# Line-width roughness from two correlated edges

> A line runs along $y$. Its edges deviate by $l(y)$ and $r(y)$ from their mean positions. Both have the rms roughness $s$, and their zero-lag cross-correlation coefficient is $c$. The width deviates by $r-l$, so the rms width roughness is $\sigma_w=s\sqrt{2(1-c)}$. It vanishes when the two edges wiggle together.

The comments below take this passage phrase by phrase.

**"Its edges": which coordinates, and which sign?**

Take both edges at one fixed height of the line. The left edge lies at $x=X_l(y)$ and the right edge at $x=X_r(y)$, for $0\le y\le L$. Both functions are single-valued and continuous, and $X_r>X_l$ throughout. Both positions are counted along the same $x$ axis, so a positive displacement of either edge points to the right. The width is the length of a cut parallel to $x$:

$$W(y)=X_r(y)-X_l(y).$$

The sign of $c$ depends on this convention. Suppose that each displacement is instead counted outward from the line. The right edge then keeps its deviation $r$, while the left one gets $-l$. The product of the two changes sign, so the outward coefficient is $c_{\rm out}=-c$, and the same width roughness reads $s\sqrt{2(1+c_{\rm out})}$. A line that sways sideways as a whole has $c=1$ and $c_{\rm out}=-1$.

**"deviate from their mean positions": which mean?**

Angle brackets denote the average along the line,

$$\langle f\rangle=\frac1L\int_0^L f(y)\,dy .$$

The deviations are $l=X_l-\langle X_l\rangle$ and $r=X_r-\langle X_r\rangle$, so that $\langle l\rangle=\langle r\rangle=0$. For a scan with $N$ sampled positions, replace the integral by the sum over the positions divided by $N$. The main derivation uses two properties that both averages share: they are linear, and the average of a square is not negative.

If a tilt of the image has to be removed, a least-squares straight line can be subtracted from each edge in place of its mean. The coefficients of the fit are linear in the edge positions, with weights set by the $y$ values alone. The residual of $X_r-X_l$ is therefore the residual of $X_r$ minus that of $X_l$. The fitted constant makes each residual average to zero. The derivation then holds for the residuals, provided that $s$, $c$ and $\sigma_w$ are all computed from them.

**"rms roughness": what is being squared?**

The rms roughnesses of the edges and of the width are the non-negative roots

$$s_l=\sqrt{\langle l^2\rangle},\qquad s_r=\sqrt{\langle r^2\rangle},\qquad \sigma_w=\sqrt{\langle (W-\langle W\rangle)^2\rangle}.$$

These are one-sigma values. If three-sigma values are quoted for the edges and for the width alike, both sides of the result carry the factor 3 and its form is unchanged.

**"cross-correlation coefficient": normalised by what?**

For $s_l>0$ and $s_r>0$ define

$$c=\frac{\langle l\,r\rangle}{s_l s_r}.$$

This is a pure number between $-1$ and $1$. To prove the bounds, expand two averages of squares:

$$0\le\left\langle\left(\frac{l}{s_l}\mp\frac{r}{s_r}\right)^2\right\rangle
=\frac{\langle l^2\rangle}{s_l^2}+\frac{\langle r^2\rangle}{s_r^2}\mp\frac{2\langle lr\rangle}{s_ls_r}=2\mp2c .$$

The upper sign gives $c\le1$, and the lower sign gives $c\ge-1$. The quantity under the root in the result is therefore never negative.

**"The width deviates by $r-l$": why does the mean width drop out?**

By linearity, $\langle W\rangle=\langle X_r\rangle-\langle X_l\rangle$. Subtract this from the width:

$$W-\langle W\rangle=(X_r-\langle X_r\rangle)-(X_l-\langle X_l\rangle)=r-l .$$

Two lines with different mean widths but the same $l$ and $r$ thus have the same $\sigma_w$.

**"so the rms width roughness is": the omitted algebra**

Square the width deviation and average term by term:

$$\sigma_w^2=\langle(r-l)^2\rangle=\langle r^2\rangle+\langle l^2\rangle-2\langle lr\rangle .$$

Insert the definitions of $s_l$, $s_r$ and $c$:

$$\sigma_w^2=s_l^2+s_r^2-2c\,s_ls_r .$$

For equal edge roughness, $s_l=s_r=s$, this becomes

$$\sigma_w^2=2s^2-2cs^2=2s^2(1-c),$$

and the non-negative root is

$$\boxed{\sigma_w=s\sqrt{2(1-c)}}$$

No Gaussian distribution, no particular correlation length and no small slope was assumed.

**"vanishes when the two edges wiggle together": together in what sense?**

With $s>0$, the result is zero if and only if $c=1$. In that case $\langle(r-l)^2\rangle=0$. A continuous non-negative function whose average is zero is zero everywhere, so $r(y)=l(y)$ at every $y$. "Together" thus means the same displacement, in the same direction, at the same position along the line.

Equal roughness matters here. Completing the square in the general formula gives

$$\sigma_w^2=(s_r-s_l)^2+2s_ls_r(1-c).$$

If $s_l\ne s_r$, then $c=1$ leaves $\sigma_w=|s_r-s_l|$. The two edges then have proportional deviations, $r/s_r=l/s_l$, but one of them swings further than the other and the width still varies.

**"zero-lag": why not the peak of the correlation?**

The width at $y$ compares the two edges at the same $y$. A match between the left edge at $y$ and the right edge at some other position does not enter $\langle lr\rangle$.

A single wave shows the difference. Let $L$ be a whole number of periods $2\pi/k$, and let

$$l=a\sin(ky),\qquad r=a\sin(ky-\varphi).$$

Each edge has $s=a/\sqrt2$. The product formula for sines gives

$$lr=\frac{a^2}{2}\left[\cos\varphi-\cos(2ky-\varphi)\right].$$

The second cosine averages to zero over whole periods, so $\langle lr\rangle=\tfrac12a^2\cos\varphi$ and $c=\cos\varphi$. With $1-\cos\varphi=2\sin^2(\varphi/2)$ the width roughness is

$$\sigma_w=2s\left|\sin\frac{\varphi}{2}\right| .$$

Now continue both edges periodically and shift the right one by the lag $\tau=\varphi/k$. Then $r(y+\tau)=a\sin(ky)=l(y)$, and the lagged coefficient is 1 for every $\varphi$. The width roughness nevertheless runs from zero at $\varphi=0$ to $2s$ at $\varphi=\pi$. Putting the peak value of the correlation into the formula would give zero in all these cases.

**"coefficient $c$": one number for many wavelengths?**

Let the edges contain several waves with wave numbers $k_n=2\pi n/L$, where $n$ runs over different positive integers:

$$l=\sum_n a_n\sin(k_ny+\alpha_n),\qquad r=\sum_n a_n\sin(k_ny+\alpha_n-\varphi_n).$$

A product of two waves with different $n$ is a sum of cosines that each complete a whole number of periods in $L$, so it averages to zero. The products with equal $n$ average as in the single-wave case. Hence

$$s^2=\frac12\sum_n a_n^2,\qquad c=\frac{\sum_n a_n^2\cos\varphi_n}{\sum_n a_n^2},\qquad \sigma_w^2=\sum_n a_n^2(1-\cos\varphi_n).$$

The coefficient is a mean of the phase cosines, weighted by the variance of each wave. A wave with $\varphi_n=0$ adds to the edge roughness and adds nothing to the width roughness.

**Where does the remaining roughness go?**

It goes into the midline. Define its deviation as $m=(l+r)/2$. For equal edges,

$$\sigma_m^2=\langle m^2\rangle=\frac{s^2+s^2+2cs^2}{4}=\frac{s^2(1+c)}{2}.$$

Adding a quarter of $\sigma_w^2$ removes $c$:

$$\sigma_m^2+\frac{\sigma_w^2}{4}=\frac{s^2(1+c)}{2}+\frac{s^2(1-c)}{2}=s^2 .$$

At fixed $s$, correlation moves variance between the position of the line and its width:

| $c$ | $\sigma_w/s$ | $\sigma_m/s$ | motion of the edges |
|---|---|---|---|
| $-1$ | $2$ | $0$ | opposite: pinching and bulging |
| $0$ | $\sqrt2$ | $1/\sqrt2$ | uncorrelated |
| $1/2$ | $1$ | $\sqrt3/2$ | partly shared |
| $1$ | $0$ | $1$ | identical: wiggling |

The third row marks a boundary. The width is smoother than an edge when $c>1/2$ and rougher when $c<1/2$.

The exchange of variance between the width and the midline is plotted here for equally rough edges at fixed $s$, as $\sigma_w/s$ and $\sigma_m/s$ against $c$. The width curve crosses the level of a single edge at $c=1/2$ and falls ever more steeply to zero at $c=1$, where the midline curve reaches that level.

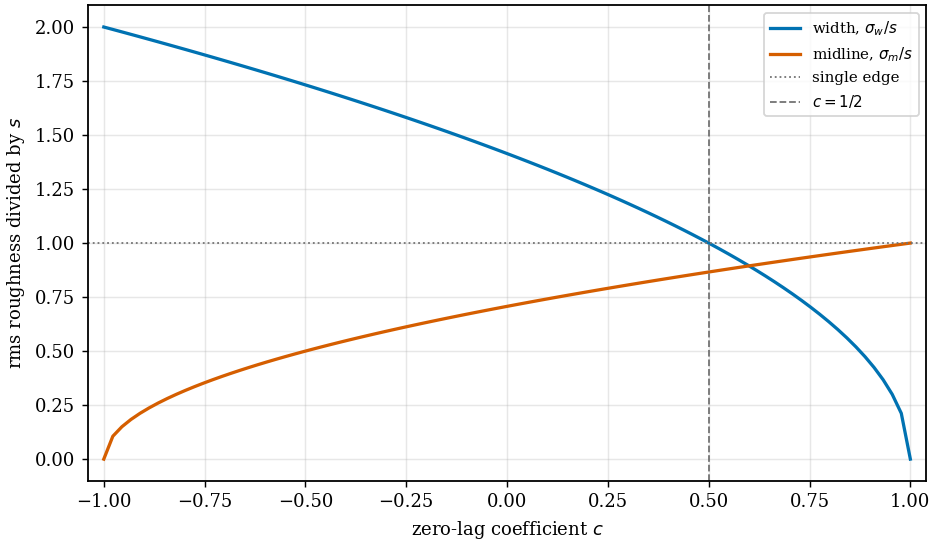

**If the wiggle grows, does the width roughness grow with $s$?**

Not if the added motion is shared. Split the edges into a common wiggle $u$ and private parts $p$ and $q$:

$$l=u+p,\qquad r=u+q .$$

Let all three have zero mean and be mutually uncorrelated, $\langle up\rangle=\langle uq\rangle=\langle pq\rangle=0$. Let $\langle u^2\rangle=U^2$ and $\langle p^2\rangle=\langle q^2\rangle=\rho^2$. The cross terms vanish, which leaves

$$s^2=U^2+\rho^2,\qquad \langle lr\rangle=U^2,\qquad c=\frac{U^2}{U^2+\rho^2}.$$

Consequently $1-c=\rho^2/s^2$, and the result becomes

$$\sigma_w=s\sqrt{\frac{2\rho^2}{s^2}}=\rho\sqrt2 .$$

The wiggle $U$ has cancelled. When it grows at fixed $\rho$, $s$ rises and $1-c$ falls in proportion to $1/s^2$. Raising $s$ while holding $c$ at its old value would predict an increase in width roughness that this model does not have.

The same relations can be read backwards: $U^2=cs^2$ and $\rho^2=(1-c)s^2$. In this model $c$ is the shared fraction of the edge variance.

**How carefully must $c$ be known?**

Differentiate the result at fixed $s$, for $c<1$:

$$\frac{d\sigma_w}{dc}=-\frac{s}{\sqrt{2(1-c)}},\qquad\text{so}\qquad \frac{d\sigma_w}{\sigma_w}=-\frac{dc}{2(1-c)} .$$

The factor $1/[2(1-c)]$ grows without bound as $c\to1$. A small error in $c$ therefore weighs most heavily for a line whose edges move nearly together.

**"width": along $x$, or perpendicular to the line?**

Along $x$, by the definition of $W$. Consider a section with straight parallel edges $x=gy$ and $x=gy+W$, where $g$ is the slope. The unit normal to both edges is $(1,-g)/\sqrt{1+g^2}$. The vector $(W,0)$ connects the edges, and its projection on the normal is the perpendicular width

$$W_\perp=\frac{W}{\sqrt{1+g^2}} .$$

Sections with equal $W$ and different $|g|$ thus have different $W_\perp$. The statement $\sigma_w=0$ for $c=1$ says that all cuts parallel to $x$ are equally long. It does not say that the perpendicular width is constant.

**A wiggling amorphous carbon line in numbers**

Take a model of an amorphous carbon line after fluorocarbon etching. Its assumed mean width is 30 nm. The common wiggle is a sine with an assumed amplitude $A$ of 4 nm and an assumed period $\Lambda$ of 120 nm. The private roughness of each edge has an assumed rms value $\rho$ of 1.2 nm. The profiles are

$$u=A\sin\frac{2\pi y}{\Lambda},\qquad p=\sqrt2\,\rho\sin\frac{6\pi y}{\Lambda},\qquad q=\sqrt2\,\rho\cos\frac{6\pi y}{\Lambda},$$

and the line is five periods long, which is 600 nm. Over whole periods the three functions have zero mean and are mutually uncorrelated, so the model of shared and private parts applies. The width deviation $q-p=2\rho\cos(6\pi y/\Lambda+\pi/4)$ has an amplitude of 2.40 nm. This is less than the mean width, so the edges do not cross.

1. The rms wiggle is $U=A/\sqrt2$, or 2.83 nm.
2. The rms roughness of each edge is $s=\sqrt{U^2+\rho^2}$, or 3.07 nm.
3. The zero-lag coefficient is $c=U^2/s^2$, or 0.847.
4. The width roughness is $\sigma_w=s\sqrt{2(1-c)}$, or 1.70 nm. This is 5.66% of the mean width.
5. The midline roughness is $\sigma_m=s\sqrt{(1+c)/2}$, or 2.95 nm.

Treating the edges as uncorrelated would give $s\sqrt2$, or 4.35 nm, which is too large by a factor of 2.56. Rounding $c$ to one decimal place, 0.8, would give 1.94 nm. With the unrounded $c$, the width roughness of 1.70 nm equals $\rho\sqrt2$: in this model line it comes entirely from the private roughness of the edges, and the wiggle appears in the midline.